# Valence balance of hydrogenated silicon nitride

## 1. Premises and conventions

Consider a film made of Si, N and H, with these premises:

1. Each Si atom forms four single bonds and each N atom forms three. Each H atom forms one.
2. The bonds present are Si–N, Si–H and N–H. There are no Si–Si, N–N or H–H bonds.
3. There are no dangling bonds.
4. The counted region is closed: both ends of each bond lie in it.

All bond numbers are taken per Si atom:

| Symbol | Meaning |
|---|---|
| $x$ | N atoms per Si atom, the ratio N/Si |
| $a$ | Si–H bonds per Si atom |
| $b$ | N–H bonds per Si atom |
| $s$ | Si–N bonds per Si atom |
| $y$ | H atoms per Si atom |

Note that $b$ is divided by the number of Si atoms, not of N atoms. An NH group adds one N–H bond to the count, an NH$_2$ group two.

**Claim.**

$$x=\frac{4-a+b}{3}$$

## 2. Derivation

Let the region hold $N_{\rm Si}$ silicon and $N_{\rm N}$ nitrogen atoms, with $B_{\rm SiN}$, $B_{\rm SiH}$ and $B_{\rm NH}$ bonds of the three kinds.

**Step 1: count at silicon.** The Si atoms have $4N_{\rm Si}$ bond ends. Each Si–N bond and each Si–H bond has one end on Si. No other bond has an end there, so

$$4N_{\rm Si}=B_{\rm SiN}+B_{\rm SiH}.$$

**Step 2: count at nitrogen.** The N atoms have $3N_{\rm N}$ bond ends, shared between Si–N and N–H bonds:

$$3N_{\rm N}=B_{\rm SiN}+B_{\rm NH}.$$

**Step 3: divide by $N_{\rm Si}$.**

$$4=s+a,\qquad 3x=s+b.$$

**Step 4: eliminate $s$.** The same Si–N bonds appear in both counts. The first equation gives $s=4-a$. Insertion in the second gives

$$3x=4-a+b,$$

and division by 3 proves the claim. ∎

The signs follow from the two counts. An Si–H bond takes a silicon valence that would otherwise hold nitrogen, so it lowers $x$. An N–H bond takes a nitrogen valence, so more N atoms are needed to saturate the same silicon, and $x$ rises.

**Check on a closed fragment.** Take the chain

$$\mathrm{H_3Si{-}NH{-}SiH_2{-}N(SiH_3)_2}.$$

It has 4 Si atoms, 2 N atoms, 11 Si–H bonds and 1 N–H bond. Thus $a=11/4$ and $b=1/4$, and the balance gives

$$x=\frac{4-11/4+1/4}{3}=\frac12,$$

which equals the direct count $2/4$.

## 3. What each premise removes

Drop premises 2 and 3 in part. Per Si atom, let there be $c_{\rm Si}$ Si–Si bonds, $c_{\rm N}$ N–N single bonds, $d_{\rm Si}$ dangling bonds on Si and $d_{\rm N}$ on N. A homonuclear bond has both ends on the same element and uses two of its valences. A dangling bond uses one. The counts become

$$4=s+a+2c_{\rm Si}+d_{\rm Si},\qquad 3x=s+b+2c_{\rm N}+d_{\rm N}.$$

Elimination of $s$ gives

$$x=\frac{4-a+b-2c_{\rm Si}+2c_{\rm N}-d_{\rm Si}+d_{\rm N}}{3}.$$

With the four added numbers set to zero, the claim returns.

Premise 4 can be treated in the same way. A bond cut by the boundary of the region uses one valence of the atom inside, while its partner is not counted. If that atom is Si or N, the bond enters as a term in $d_{\rm Si}$ or $d_{\rm N}$; if it is H, the bond enters neither. Let a slab of thickness $L$ have $n$ Si atoms per volume and $\sigma$ cut bonds per area, summed over both faces. If cut bonds are the sole departure from the premises, then $d_{\rm Si}+d_{\rm N}\le\sigma/(nL)$, and

$$|\delta x|=\frac{|d_{\rm N}-d_{\rm Si}|}{3}\le\frac{\sigma}{3nL}.$$

At fixed $\sigma$ and $n$ this bound tends to zero as $L\to\infty$.

From here on, premises 1 to 4 hold again.

## 4. Consequences for composition

**Reference ratio.** Subtract $4/3$ from the balance:

$$x-\frac43=\frac{b-a}{3}.$$

Hence $x=4/3$ if and only if $a=b$. A film can contain hydrogen and still have the N/Si ratio of Si$_3$N$_4$. The ratio exceeds $4/3$ when $b>a$ and lies below it when $b<a$.

**Bonds from composition.** Each H atom sits in one Si–H or one N–H bond, so $y=a+b$. Together with $a-b=4-3x$ this gives

$$a=\frac{y+4-3x}{2},\qquad b=\frac{y-4+3x}{2}.$$

The two atomic ratios $x$ and $y$ thus fix both bond numbers. Since $a$ and $b$ cannot be negative, a composition that obeys the premises must satisfy $y\ge|4-3x|$.

**Atomic fraction of hydrogen.** Per Si atom there are $1+x+y$ atoms in all, hence

$$X_{\rm H}=\frac{y}{1+x+y}.$$

## 5. Balance during an anneal

Let the film keep its Si atoms, and let the premises hold before and after the anneal. Write $\Delta$ for the final value minus the initial one. The balance is linear, so

$$3\,\Delta x=\Delta b-\Delta a.$$

The three changes are not independent. If $x$ and $a$ both stayed fixed, $\Delta b$ would be zero. Removal of N–H bonds therefore requires a change in $x$, in $a$ or in both.

**Composition of the lost matter.** Express the net loss per Si atom as $p$ units of NH$_3$ and $q$ units of H$_2$. These are units of composition; they do not identify the molecules that leave. One NH$_3$ unit, for instance, has the same atoms as $\tfrac12$N$_2$ + $\tfrac32$H$_2$. The element balances are

$$\text{N:}\quad p=-\Delta x,\qquad\qquad \text{H:}\quad 3p+2q=-(\Delta a+\Delta b).$$

Insert $3p=-3\Delta x=\Delta a-\Delta b$ in the hydrogen balance:

$$2q=-(\Delta a+\Delta b)-(\Delta a-\Delta b)=-2\Delta a.$$

So

$$p=\frac{\Delta a-\Delta b}{3},\qquad q=-\Delta a,\qquad -\Delta b=3p+q.$$

Each NH$_3$ unit lost removes three N–H bonds. Each H$_2$ unit lost removes one N–H and one Si–H bond.

**Two limiting paths.** Let a fraction $f$ of the N–H bonds vanish, so that $\Delta b=-fb$, where $b$ is the initial value.

- *Si–H fixed,* $\Delta a=0$. Then $q=0$, $p=fb/3$ and $\Delta x=-fb/3$. The net loss has the composition NH$_3$. Since $s=4-a$, the number of Si–N bonds per Si atom does not change.
- *N/Si fixed,* $\Delta x=0$. Then $p=0$, $q=fb$ and $\Delta a=-fb$. The net loss is H$_2$, and $s$ rises by $fb$. This path requires $a\ge fb$, because the final $a$ cannot be negative.

**Bond count on the first path.** The equation

$$3\,\mathrm{HN(SiH_3)_2}\;\rightarrow\;2\,\mathrm{N(SiH_3)_3}+\mathrm{NH_3}$$

serves as a counting example. The left side has six Si–N bonds, and so do the two N(SiH$_3$)$_3$ units on the right. All 18 Si–H bonds remain. Three N–H bonds leave the silicon-containing part, together with one N atom. Per Si atom, $\Delta b=-1/2$ and $\Delta x=-1/6$, in agreement with $\Delta x=\Delta b/3$.

**Mass.** With atomic masses $M_{\rm Si}$, $M_{\rm N}$ and $M_{\rm H}$, the film mass per Si atom is

$$W=M_{\rm Si}+xM_{\rm N}+yM_{\rm H}.$$

Its loss is

$$-\Delta W=p\,(M_{\rm N}+3M_{\rm H})+2q\,M_{\rm H}.$$

**Normalisation.** The fraction $f$ refers to bond numbers per Si atom. A bond density per volume also changes when the film volume changes from $V$ to $V'$:

$$\frac{n'_{\rm NH}}{n_{\rm NH}}=(1-f)\frac{V}{V'}.$$

Division by the Si density of the same film state removes the volume factor, since the number of Si atoms is fixed.

## 6. Numerical illustration: half of the N–H bonds removed

Take a model nitride film with assumed initial bond numbers $a=0.08$ and $b=0.36$ per Si atom. The anneal removes half of the N–H bonds, $f=1/2$, and leaves the Si–H bonds in place. N/Si then follows from the balance.

**Before the anneal:**

$$x=\frac{4-0.08+0.36}{3}=1.427.$$

**After the anneal,** $b'=b/2=0.18$ and

$$x'=\frac{4-0.08+0.18}{3}=1.367.$$

| Quantity | Before | After |
|---|---|---|
| Si–H per Si | 0.08 | 0.08 |
| N–H per Si | 0.36 | 0.18 |
| Si–N per Si | 3.92 | 3.92 |
| N/Si | 1.427 | 1.367 |
| H/Si | 0.44 | 0.26 |
| H atomic fraction (%) | 15.3 | 9.90 |

The film loses $p=b/6=0.060$ N atoms and $3p=0.18$ H atoms per Si atom, which is the composition NH$_3$. Half of the N–H bonds are gone, but the Si–H bonds remain, so the total hydrogen per Si atom falls by 40.9 %, less than half.

The removal of half of the N–H bonds at fixed Si–H is plotted as a step in the plane of N/Si and H/Si, for $a=0.08$ and an initial $b=0.36$, together with the lower limit $y=|4-3x|$ set by the premises. Both ratios fall, and the film stays at the same height $2a$ above the right-hand branch of the limit, on which $a=0$.

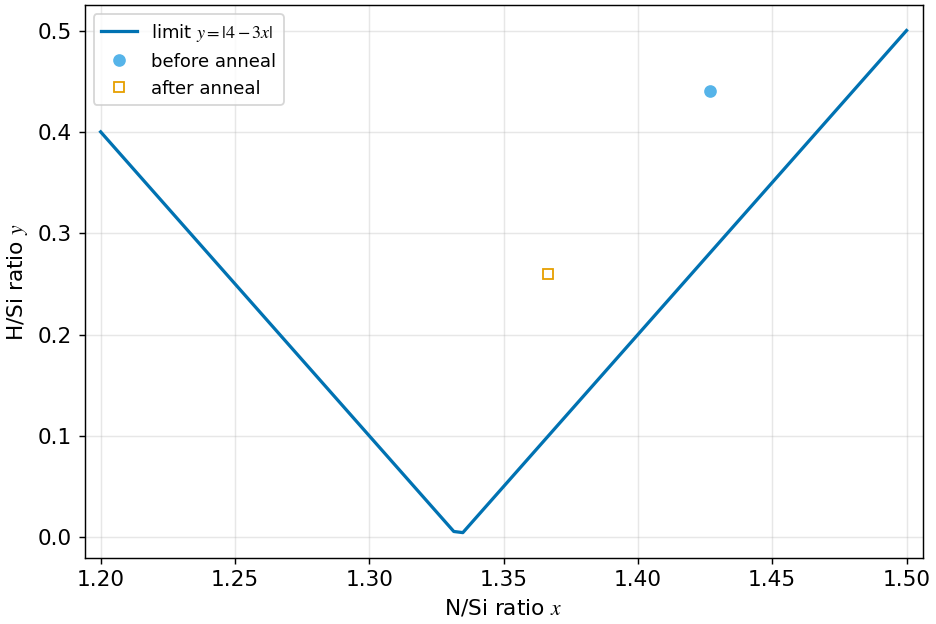

With $M_{\rm Si}=28.085$ amu, $M_{\rm N}=14.007$ amu and $M_{\rm H}=1.008$ amu, the relative mass loss is

$$\frac{p\,(M_{\rm N}+3M_{\rm H})}{W}=2.11\ \%.$$

The final ratio still exceeds $4/3$, because $b'>a$. These values belong to the model film with the assumed bond numbers.